# How a hot wall weakens its own precursor supply

A precursor A, trimethylgallium in the illustration at the end, diffuses through hydrogen to a hot wall that consumes it. The temperature gradient also moves A. This guide derives how much the flux to the wall changes. At each **Predict** line, stop and write down your answer before reading on.

## 1. Premises and sign convention

The gas film is flat. The coordinate $z$ runs from the bulk edge, $z=0$, to the wall, $z=L$, and a flux $N$ toward the wall is positive. The premises are:

1. The state is steady, and all quantities depend on $z$ alone.
2. A neither forms nor reacts inside the film.
3. The mole fraction $x$ of A is $x_b$ at $z=0$. The wall consumes A so fast that $x_s=0$ at $z=L$.
4. A is dilute: the factor $1-x$ in the thermal-diffusion term is set to 1, and the transport of A by net molar flow is set to zero.
5. The temperature rises steadily from $T_b$ at the bulk edge to $T_s$ at the wall.
6. The thermal diffusion factor $\alpha$ is a positive constant.

With total molar concentration $c$ and diffusion coefficient $D$, both positive and possibly dependent on $z$, the flux is

$$N=-cD\left(\frac{dx}{dz}+\alpha\,x\,\frac{d\ln T}{dz}\right).\tag{1}$$

**Predict.** Does the second term push A toward the wall or away from it?

Since $d\ln T/dz>0$ and $\alpha>0$, the term $-cD\,\alpha x\,d\ln T/dz$ is negative. It pushes A away from the wall, toward the cold side.

## 2. What stays constant across the film?

**Predict.** Of $x$, $dx/dz$ and $N$, which one must have the same value at every $z$?

Take a thin slice between $z$ and $z+dz$. In the steady state its content of A does not change, and by premise 2 no reaction adds or removes A. What enters must therefore leave, so

$$\frac{dN}{dz}=0 .$$

Thus $N$ is a single unknown number, and equation (1) is a first-order linear differential equation for $x(z)$:

$$\frac{dx}{dz}+\alpha\,\frac{d\ln T}{dz}\,x=-\frac{N}{cD}.\tag{2}$$

There are two boundary values for one first-order equation. The first fixes the integration constant, and the second fixes $N$.

## 3. Joining two terms into one derivative

**Predict.** By which function of $T$ must equation (2) be multiplied so that its left side becomes the derivative of a product?

The integrating factor is the exponential of the integrated coefficient of $x$:

$$\exp\left(\int\alpha\,\frac{d\ln T}{dz}\,dz\right)=\exp(\alpha\ln T)=T^{\alpha},$$

up to a constant factor that would cancel. Here premise 6 was used: $\alpha$ could leave the integral because it is constant. The product rule confirms the choice:

$$\frac{d}{dz}\left(xT^{\alpha}\right)=T^{\alpha}\frac{dx}{dz}+x\,\alpha T^{\alpha-1}\frac{dT}{dz}
=T^{\alpha}\left(\frac{dx}{dz}+\alpha x\frac{d\ln T}{dz}\right).$$

Equation (2) therefore becomes

$$\frac{d}{dz}\left(xT^{\alpha}\right)=-N\,\frac{T^{\alpha}}{cD}.\tag{3}$$

For $N=0$ this says that $xT^{\alpha}$ is uniform, so a film without flux would hold less A where it is hotter.

## 4. The flux for any temperature profile

**Predict.** Integrate equation (3) from $0$ to $L$. Which boundary term vanishes?

The integration gives

$$x_sT_s^{\alpha}-x_bT_b^{\alpha}=-N\int_0^L\frac{T^{\alpha}}{cD}\,dz .$$

The wall term vanishes because $x_s=0$. Solving for $N$,

$$\boxed{N=\frac{x_b\,T_b^{\alpha}}{\displaystyle\int_0^L\frac{T^{\alpha}}{cD}\,dz}}\tag{4}$$

The result is positive, so A still travels toward the wall.

For comparison, let $N_F$ be the Fickian flux, obtained with $\alpha=0$ and the same $cD$ at each $z$:

$$N_F=\frac{x_b}{\displaystyle\int_0^L\frac{dz}{cD}} .$$

The ratio of the two is

$$\frac{N}{N_F}=\frac{\displaystyle\int_0^L\frac{dz}{cD}}{\displaystyle\int_0^L\left(\frac{T}{T_b}\right)^{\alpha}\frac{dz}{cD}} .\tag{5}$$

**Predict.** Can this ratio exceed 1?

It cannot. For $z>0$ we have $T>T_b$, hence $(T/T_b)^{\alpha}>1$, and the denominator exceeds the numerator. The reduction thus follows for every profile allowed by the premises.

## 5. Constant $cD$ and a linear temperature profile

Two further premises now make the integral elementary: $cD$ is constant, and $T$ is linear in $z$. For an ideal gas at uniform pressure $c\propto 1/T$, so constant $cD$ means $D\propto T$.

Define

$$\tau=\frac{T}{T_b}=1+(\theta-1)\frac{z}{L},\qquad \theta=\frac{T_s}{T_b}>1 .$$

**Predict.** If $\tau$ replaces $z$ as the integration variable, what are the limits, and what is $dz$?

The limits are $1$ and $\theta$, and $dz=L\,d\tau/(\theta-1)$. Therefore

$$\int_0^L\tau^{\alpha}\,dz=\frac{L}{\theta-1}\int_1^{\theta}\tau^{\alpha}\,d\tau
=L\,\frac{\theta^{\alpha+1}-1}{(\alpha+1)(\theta-1)} .$$

The Fickian flux is now $N_F=cD\,x_b/L$, and equation (5) gives

$$\boxed{\frac{N}{N_F}=\Phi=\frac{(\alpha+1)(\theta-1)}{\theta^{\alpha+1}-1}}\tag{6}$$

The factor $\Phi$ contains neither $L$ nor $x_b$ nor $cD$. Under these premises, a thinner film raises both fluxes but leaves their ratio unchanged.

For $\alpha=1$, the factorisation $\theta^2-1=(\theta-1)(\theta+1)$ reduces the result to

$$\Phi=\frac{2}{\theta+1}=\frac{2T_b}{T_b+T_s}.$$

This is the bulk temperature divided by the mean of the two boundary temperatures.

## 6. Checking the result by its limits

The integral above shows that $1/\Phi$ is the average of $\tau^{\alpha}$ over the interval from $1$ to $\theta$. Three checks follow from this reading.

**Predict.** Between which two values must $\Phi$ lie?

On the interval, $\tau^{\alpha}$ rises from $1$ to $\theta^{\alpha}$, so its average lies between these values. Hence

$$\theta^{-\alpha}<\Phi<1 .\tag{7}$$

**Predict.** What happens to $\Phi$ when $\alpha$ grows at fixed $\theta$?

For every $\tau>1$, a larger $\alpha$ makes $\tau^{\alpha}$ larger. The average grows, and $\Phi$ falls.

**Predict.** What is the first correction when the wall is barely hotter than the bulk?

Write $\theta=1+\delta$ with small $\delta$. Then $\tau^{\alpha}=1+\alpha(\tau-1)+O(\delta^2)$, and the average of $\tau-1$ is $\delta/2$. This gives

$$\Phi=1-\frac{\alpha\delta}{2}+O(\delta^2).\tag{8}$$

The factor tends to 1 as the temperature difference vanishes, as it must.

## 7. Where does the reduction show?

At the wall $x=0$, so the thermal-diffusion term in equation (1) is zero there.

**Predict.** How can thermal diffusion lower the flux at the wall if its term vanishes at the wall?

The concentration profile holds the answer. Integrate equation (3) from $0$ to $z$, with constant $cD$ and linear $T$, and divide by $T_b^{\alpha}$:

$$x\tau^{\alpha}-x_b=-\frac{N}{cD}\,\frac{L}{\theta-1}\,\frac{\tau^{\alpha+1}-1}{\alpha+1}
=-x_b\,\frac{\tau^{\alpha+1}-1}{\theta^{\alpha+1}-1}.$$

The last step inserted $N=\Phi\,cD\,x_b/L$. Solving for $x$,

$$\frac{x}{x_b}=\tau^{-\alpha}\,\frac{\theta^{\alpha+1}-\tau^{\alpha+1}}{\theta^{\alpha+1}-1}.\tag{9}$$

At $\tau=1$ this equals 1, and at $\tau=\theta$ it equals 0, as required.

Now evaluate equation (1) at both ends. At the wall it reads $N=-cD\,(dx/dz)_L$, so

$$-\left(\frac{dx}{dz}\right)_{L}=\Phi\,\frac{x_b}{L}.$$

The wall gradient is smaller than the Fickian value $x_b/L$ by the factor $\Phi$. Thermal diffusion acts inside the film, and the wall receives its effect as a flatter profile.

At the bulk edge, $x=x_b$ and $d\ln T/dz=(\theta-1)/L$, so

$$-\left(\frac{dx}{dz}\right)_{0}=\left[\Phi+\alpha(\theta-1)\right]\frac{x_b}{L}.\tag{10}$$

In units of $N_F$, ordinary diffusion there carries $\Phi+\alpha(\theta-1)$ toward the wall, while thermal diffusion carries $\alpha(\theta-1)$ back. The difference is the net flux, $\Phi$ in these units.

## 8. Illustration: trimethylgallium in hydrogen

The bulk gas is at 300 K and the wall at 1000 K. The mole fraction of trimethylgallium in the bulk gas is 10⁻⁴. The model uses three assumed parameters: a thermal diffusion factor $\alpha=$ 1, a film thickness of 10 mm, and a constant $cD$ of 2 × 10⁻³ mol/(m s). The numbers below belong to this model.

**Predict.** Estimate $\Phi$ from the short form for $\alpha=1$ before reading the value.

The temperature ratio is $\theta=$ 3.33. Equation (6) gives

$$\Phi=\frac{2}{\theta+1},$$

which is 0.462. The two fluxes are:

| Quantity | Value in mol/(m² s) |
|---|---|
| Fickian flux $N_F=cD\,x_b/L$ | 2.00 × 10⁻⁵ |
| Flux with thermal diffusion $N=\Phi N_F$ | 9.23 × 10⁻⁶ |

Thermal diffusion removes 53.8 % of the Fickian flux. The value of $\Phi$ lies above the lower bound $\theta^{-\alpha}$ of inequality (7), which is 0.300.

The first-order terms of equation (8) would give −0.167. A negative value violates inequality (7), so the small-difference formula cannot replace equation (6) here.

Halfway through the film, equation (9) gives $x/x_b=$ 0.293, compared with $1/2$ for the Fickian profile. At the bulk edge, ordinary diffusion carries 2.79 times $N_F$ toward the wall, and thermal diffusion carries 2.33 times $N_F$ back.

Compared with the straight Fickian profile, the profile with thermal diffusion lies lower inside the film, falls more steeply at the bulk edge and meets the wall with a smaller slope. The plot shows both as $x/x_b$ against $z/L$, with the bulk gas at 300 K, the wall at 1000 K and $\alpha=$ 1 for the curve with thermal diffusion.

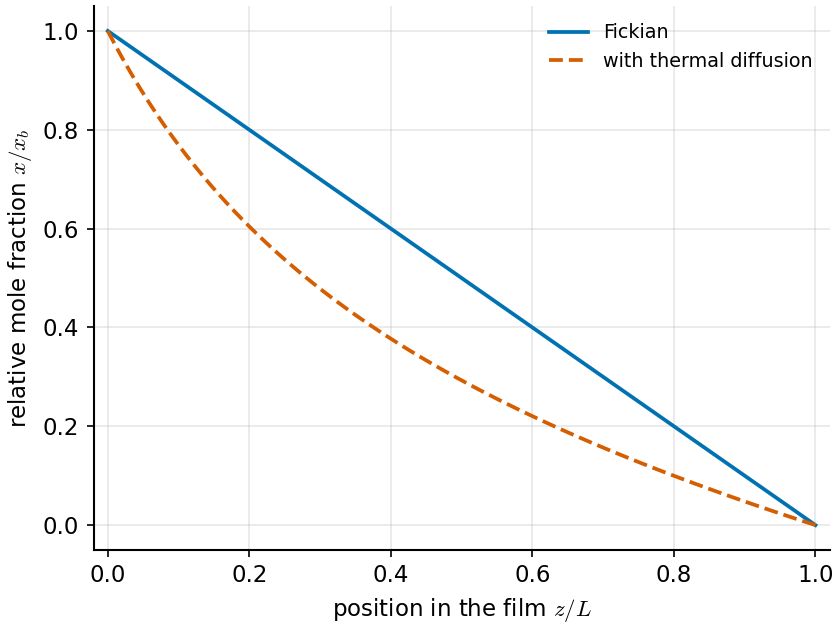

To see how the assumed $\alpha$ affects the result, take two further assumed values on either side of it:

| $\alpha$ | $\Phi$ |
|---|---|
| 0.8 | 0.543 |
| 1 | 0.462 |
| 1.2 | 0.391 |

In all three cases the wall receives less than 3/5 of the Fickian flux.